\section*{Margin comments on the Yvon--Born--Green hierarchy}

\paragraph{1. What is assumed.}
Take $N$ identical classical particles, each a single point site, in a fixed finite volume at temperature $T$. Write $\beta=1/kT$ with $k$ the Boltzmann constant, $i$ for the position $\mathbf r_i$, $d i$ for $d^3r_i$, and $\nabla_1$ for the gradient with respect to $\mathbf r_1$. The potential energy is
\begin{equation}
V=\sum_{i=1}^{N}\phi(i)+\sum_{i<j}u(ij),\qquad u(ij)=u(|\mathbf r_i-\mathbf r_j|),
\label{V}
\end{equation}
with an external potential $\phi$ and a pair potential $u$. The functions $e^{-\beta\phi}$ and $e^{-\beta u}$ are taken to be continuously differentiable inside the volume. This admits a potential that diverges at contact, provided that $e^{-\beta u}$ goes to zero there smoothly. Where a potential diverges, the product $e^{-\beta u}\nabla u$ is read as $-kT\,\nabla e^{-\beta u}$.

The kinetic energy depends on the momenta alone. Its Boltzmann factor therefore cancels between numerator and denominator of every average over positions, and the weight of a configuration is $e^{-\beta V}/Z$ with
\begin{equation}
Z=\int e^{-\beta V}\,d1\cdots dN .
\label{Z}
\end{equation}

\paragraph{2. Where the factorials come from.}
The $n$-particle density counts ordered choices of $n$ different particles, one at each of the points $1,\dots,n$. There are $N(N-1)\cdots(N-n+1)=N!/(N-n)!$ such choices. Because $V$ is symmetric in its arguments, each choice contributes the same integral:
\begin{equation}
\rho^{(n)}(1,\dots,n)=\frac{N!}{(N-n)!}\,\frac1Z\int e^{-\beta V}\,d(n+1)\cdots dN .
\label{rho}
\end{equation}
Write the same definition for $n+1$ and integrate over the last point. The integrals agree, and the prefactors differ by $N-n$, so that
\begin{equation}
\int\rho^{(n+1)}\,d(n+1)=(N-n)\,\rho^{(n)} .
\label{norm}
\end{equation}
Hence $\rho^{(n+1)}/\rho^{(n)}$ is the density of the remaining particles at the point $n+1$, given that particles sit at $1,\dots,n$. It integrates to $N-n$, the number of particles that remain.

\paragraph{3. Why no boundary term appears.}
Differentiate Eq.~(\ref{rho}) with respect to $\mathbf r_1$, for a point 1 inside the volume. The position $\mathbf r_1$ is a fixed argument and no integration variable. The limits of the other integrals do not depend on it, and neither does $Z$. By the premises of comment 1 the integrand has a continuous gradient, so the gradient may be taken under the integral:
\begin{equation}
\nabla_1\rho^{(n)}=-\beta\,\frac{N!}{(N-n)!}\,\frac1Z\int e^{-\beta V}\,\nabla_1V\;d(n+1)\cdots dN .
\label{grad}
\end{equation}
No integration by parts has been made, so there is no surface integral to discard.

\paragraph{4. Why no factor one half appears.}
In Eq.~(\ref{V}) the condition $i<j$ lists each pair once. Particle 1 belongs to $N-1$ pairs, and all other terms have zero gradient with respect to $\mathbf r_1$. Splitting the partners of particle 1 into fixed and integrated ones gives
\begin{equation}
\nabla_1V=\nabla_1\Big[\phi(1)+\sum_{j=2}^{n}u(1j)\Big]+\sum_{j=n+1}^{N}\nabla_1u(1j).
\label{split}
\end{equation}
The bracket contains fixed points alone. It leaves the integral in Eq.~(\ref{grad}), and what remains of that integral is $\rho^{(n)}$.

\paragraph{5. Where the factor $N-n$ goes.}
The last sum in Eq.~(\ref{split}) has $N-n$ terms. Exchanging the names $j$ and $n+1$ of two integration variables leaves $V$ unchanged, so all these terms give the same integral. Their total is $N-n$ times the term with $j=n+1$, and
\begin{equation}
\frac{N!}{(N-n)!}\,(N-n)=\frac{N!}{(N-n-1)!}
\label{fac}
\end{equation}
is the prefactor that belongs to $\rho^{(n+1)}$. The integrals over $n+2,\dots,N$ then produce $\rho^{(n+1)}$ itself. Multiplication by $kT$ gives the Yvon--Born--Green hierarchy:
\begin{equation}
kT\,\nabla_1\rho^{(n)}=-\rho^{(n)}\,\nabla_1\Big[\phi(1)+\sum_{j=2}^{n}u(1j)\Big]-\int\nabla_1u(1,n+1)\,\rho^{(n+1)}\,d(n+1).
\label{ybg}
\end{equation}
For $n=N$ no integrated partner is left. With the convention $\rho^{(N+1)}=0$, Eq.~(\ref{ybg}) holds there too. For $n<N$ each equation contains the next density, so the equation for $\rho^{(n)}$ taken alone does not determine it.

\paragraph{6. Does it survive a fluctuating particle number?}
Let the system have $N$ particles with probability $P_N$. Its densities are $\rho^{(n)}=\sum_N P_N\,\rho^{(n)}_N$, where $\rho_N^{(n)}=0$ for $N<n$. Equation~(\ref{ybg}) is linear in the densities, its coefficients do not contain $N$, and $P_N$ does not depend on $\mathbf r_1$. Multiply it by $P_N$ and sum. If the sums converge uniformly together with their gradients, Eq.~(\ref{ybg}) results again, unchanged in form. It therefore holds in the grand canonical ensemble.

\paragraph{7. A check that can be done by hand.}
Put three particles on a line with $\phi=ax^2/2$ and $u=\kappa(x_i-x_j)^2/2$, where $a$ and $\kappa$ are positive. Gaussian decay replaces the finite volume. Integrating a Gaussian over $x_2$ and $x_3$ leaves, up to a constant factor, the Boltzmann factor of the minimum of $V$ over these two variables. The minimum obeys $(a+2\kappa)x_2=\kappa(x_1+x_3)$ and the same relation with 2 and 3 exchanged. Hence
\begin{equation}
x_2=x_3=\frac{\kappa x_1}{a+\kappa},\qquad x_1-x_2=\frac{a x_1}{a+\kappa}.
\label{min}
\end{equation}
Inserted into $V$, these values give
\begin{equation}
V_{\min}=\frac{a x_1^2}{2}+\frac{a\kappa^2x_1^2}{(a+\kappa)^2}+\frac{\kappa a^2x_1^2}{(a+\kappa)^2}
=\frac{x_1^2}{2}\,\frac{a(a+3\kappa)}{a+\kappa}.
\label{vmin}
\end{equation}
The left side of Eq.~(\ref{ybg}) for $n=1$, divided by $\rho^{(1)}$, is therefore $-x_1a(a+3\kappa)/(a+\kappa)$. On the right, $\rho^{(2)}/\rho^{(1)}$ integrates to 2 by Eq.~(\ref{norm}), and the mean position of a partner is the value in Eq.~(\ref{min}). The right side becomes
\begin{equation}
-ax_1-2\kappa\,\frac{a x_1}{a+\kappa}=-x_1\,\frac{a(a+3\kappa)}{a+\kappa}.
\label{check}
\end{equation}
The two sides agree. A factor 1 in place of 2 would give $a+2\kappa$ in place of $a+3\kappa$.

\paragraph{8. The case $n=1$: a mean force that is not zero.}
For $n=1$ the sum over fixed partners is empty. Division by $\rho^{(1)}=\rho(1)$, where it is positive, gives
\begin{equation}
kT\,\nabla_1\ln\rho(1)=-\nabla_1\phi(1)-\int\nabla_1u(12)\,\frac{\rho^{(2)}(1,2)}{\rho(1)}\,d2\equiv\mathbf f(1).
\label{one}
\end{equation}
By comment 2 the integral with its sign is the mean pair force on a particle held at 1. Thus $\mathbf f$ is the mean total force on that particle, and it vanishes where the density has zero gradient. Equilibrium does not require $\mathbf f=0$. By equipartition $\langle mv_z^2\rangle=kT$ for particles of mass $m$, so the flux of $z$ momentum carried by moving particles is $kT\rho$. The force density $\rho\mathbf f$ balances the gradient of this flux.

\paragraph{9. What lets the density depend on height?}
In a periodic box with $\phi=0$, a common shift of all particles leaves $V$ unchanged. Equation~(\ref{rho}) then makes $\rho$ uniform, even if liquid and vapour are both present. A profile $\rho(z)$ needs a term that breaks this symmetry. Here it is the weight, $\phi=mg_{\mathrm E}z$ with $z$ pointing upwards and $g_{\mathrm E}$ the acceleration of free fall, together with walls far below and far above the interface.

\paragraph{10. From force balance to pressure balance.}
Let the fluid be uniform along the interface. Let $\mathbf R$ be the lateral separation of two particles, and define
\begin{equation}
K(z,z')=-\int\frac{\partial u}{\partial z}\,\rho^{(2)}(z,z',R)\,d^2R .
\label{K}
\end{equation}
This is the density of the force that particles at height $z'$ exert on those at $z$. Since $\rho^{(2)}$ is symmetric and $\partial u/\partial z=-\partial u/\partial z'$, we have $K(z',z)=-K(z,z')$. The force per area that the fluid below a plane $z_0$ exerts on the fluid above it is
\begin{equation}
\Pi(z_0)=\int_{z_0}^{\infty}dz\int_{-\infty}^{z_0}dz'\,K(z,z').
\label{Pi}
\end{equation}
Assume that $K$ falls off fast enough for these integrals to converge. Both limits depend on $z_0$, and the antisymmetry joins the two resulting terms:
\begin{equation}
\frac{d\Pi}{dz_0}=-\int_{-\infty}^{z_0}K(z_0,z')\,dz'+\int_{z_0}^{\infty}K(z,z_0)\,dz=-\int_{-\infty}^{\infty}K(z_0,z')\,dz'.
\label{dPi}
\end{equation}
The case $n=1$ reads $kT\rho'=-\rho\phi'+\int K\,dz'$, and thus
\begin{equation}
\frac{d}{dz}\big[kT\rho(z)+\Pi(z)\big]=-\rho(z)\,\phi'(z).
\label{hydro}
\end{equation}
The bracket is the normal pressure, and Eq.~(\ref{hydro}) is the hydrostatic law. Across any layer in which $\phi'=0$ the normal pressure is constant, however steep the density.

In a homogeneous region $\rho^{(2)}=\rho^2g(r)$, and $K$ depends on $s=z-z'$ alone. A separation $s$ straddles the plane for an interval of heights of length $s$, so $\Pi=\int_0^\infty sK(s)\,ds$. With $\partial u/\partial z=(s/r)u'(r)$, this is half an integral over all space, and the angular average of $s^2$ is $r^2/3$:
\begin{equation}
\Pi=-\frac{\rho^2}{2}\int\frac{s^2}{r}\,u'(r)\,g(r)\,d^3r=-\frac{2\pi\rho^2}{3}\int_0^\infty r^3u'(r)\,g(r)\,dr .
\label{virial}
\end{equation}
This is the pair term of the virial pressure.

\paragraph{11. The case $n=2$ in the bulk.}
Let $\phi=0$ and let the fluid be homogeneous and isotropic, with $\rho^{(2)}=\rho^2g(12)$ and $\rho^{(3)}=\rho^3g_3(123)$. Let $\nabla u$ fall off fast enough for the integral to converge. Equation~(\ref{ybg}) becomes
\begin{equation}
kT\rho^2\,\nabla_1g(12)=-\rho^2g(12)\,\nabla_1u(12)-\rho^3\int\nabla_1u(13)\,g_3(123)\,d3 .
\label{two}
\end{equation}
Division by $-\rho^2g(12)$, where $g(12)>0$, yields
\begin{equation}
-kT\,\nabla_1\ln g(12)=\nabla_1u(12)+\rho\int\nabla_1u(13)\,\frac{g_3(123)}{g(12)}\,d3 .
\label{g}
\end{equation}
One factor $\rho$ survives because the integral contains one particle more than the left side. The left side is the gradient of the potential of mean force $-kT\ln g$.

\paragraph{12. Sign check at low density.}
Put $e(ij)=e^{-\beta u(ij)}$ and $f_{ij}=e(ij)-1$. In the grand canonical ensemble the lowest power of the activity in $\rho^{(n)}$ comes from $N=n$. It carries the Boltzmann factor of the $n$ particles, so $g_3/g=e(13)e(23)+O(\rho)$ if the density expansion exists. Since $e(13)\nabla_1u(13)=-kT\,\nabla_1f_{13}$, the last term of Eq.~(\ref{g}) is, to first order in $\rho$,
\begin{equation}
-kT\rho\int\nabla_1f_{13}\,(1+f_{23})\,d3=-kT\rho\,\nabla_1\int f_{13}f_{23}\,d3 .
\label{low}
\end{equation}
The contribution of the 1 vanishes because $\nabla_1f_{13}$ is odd in $\mathbf r_1-\mathbf r_3$. Integration inwards from infinite separation, where $g=1$, gives
\begin{equation}
\ln g(12)=-\beta u(12)+\rho\int f_{13}f_{23}\,d3+O(\rho^2).
\label{lng}
\end{equation}
For a purely repulsive $u$ both factors $f$ are nonpositive, so their product is nonnegative. The third particle then raises $g$ or leaves it unchanged at this order.

\paragraph{13. Numbers for a methane-like interface.}
Treat CH$_4$ as a single site of mass 16.04 amu at 111 K. The profile is an assumed one,
\begin{equation}
\rho(z)=\frac{\rho_l+\rho_v}{2}-\frac{\rho_l-\rho_v}{2}\tanh\frac zw=\frac{\rho_l+\rho_vt}{1+t},\qquad t=e^{2z/w},
\label{profile}
\end{equation}
with assumed liquid density $\rho_l=$ 16 nm$^{-3}$, assumed vapour density $\rho_v=$ 0.07 nm$^{-3}$ and assumed length $w=$ 0.4 nm. The results below belong to this model. Equation~(\ref{one}) turns the profile into the mean total force without any knowledge of $u$ or $\rho^{(2)}$:
\begin{equation}
f(z)=kT\,\frac{d\ln\rho}{dz}=-\frac{2kT}{w}\,\frac{\rho_l-\rho_v}{\rho_l/t+\rho_l+\rho_v+\rho_vt}.
\label{force}
\end{equation}
It points towards the liquid. Its magnitude is largest where $\rho_l/t+\rho_vt$ is smallest, at $t=\sqrt{\rho_l/\rho_v}$. There
\begin{equation}
z_*=\frac w4\ln\frac{\rho_l}{\rho_v},\qquad \rho(z_*)=\sqrt{\rho_l\rho_v},\qquad
|f|_{\max}=\frac{2kT}{w}\,\frac{\sqrt{\rho_l}-\sqrt{\rho_v}}{\sqrt{\rho_l}+\sqrt{\rho_v}} .
\label{max}
\end{equation}
At the midpoint $z=0$ the magnitude is 23.7 meV/nm. The maximum, 41.9 meV/nm, lies 0.543 nm further towards the vapour, where the density is 1.06 nm$^{-3}$. With $g_{\mathrm E}=$ 9.81 m/s$^2$ the weight $mg_{\mathrm E}$ is a fraction 3.9 × 10⁻¹⁴ of this maximum. The pair forces therefore supply the pull towards the liquid.

Where in the interface is the pull towards the liquid strongest? The plot shows the density $\rho/\rho_l$ and the magnitude of the mean force $|f|/|f|_{\max}$ against height, for $T=$ 111 K, $\rho_l=$ 16 nm$^{-3}$, $\rho_v=$ 0.07 nm$^{-3}$ and $w=$ 0.4 nm. The force peaks not where the density falls most steeply, at $z=0$, but on the vapour side at $z_*$, where the density is down to 6.6 percent of $\rho_l$.

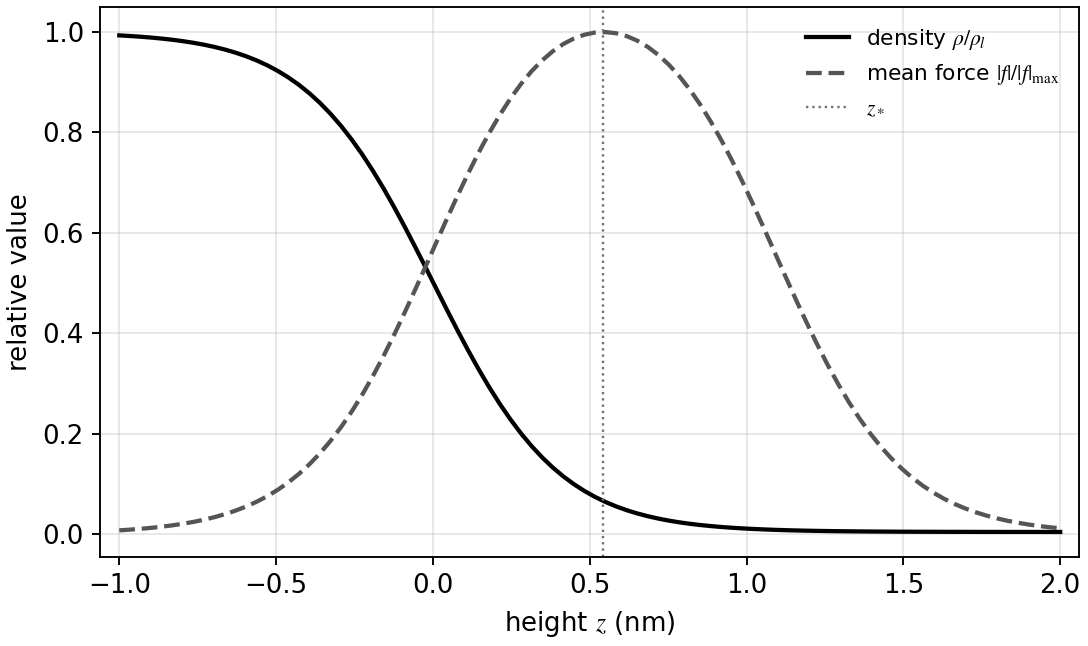

The work done against $f$ in moving a molecule from the liquid plateau to the vapour plateau follows by integrating Eq.~(\ref{force}):
\begin{equation}
W=-\int_{-\infty}^{\infty}f\,dz=kT\ln\frac{\rho_l}{\rho_v}.
\label{work}
\end{equation}
It does not depend on $w$. For the assumed densities $W=$ 52.0 meV, which is 5.43 times $kT$. Since $\rho(z_*)$ is the geometric mean of the plateau densities, half of this work has been done when the molecule reaches the point of largest force.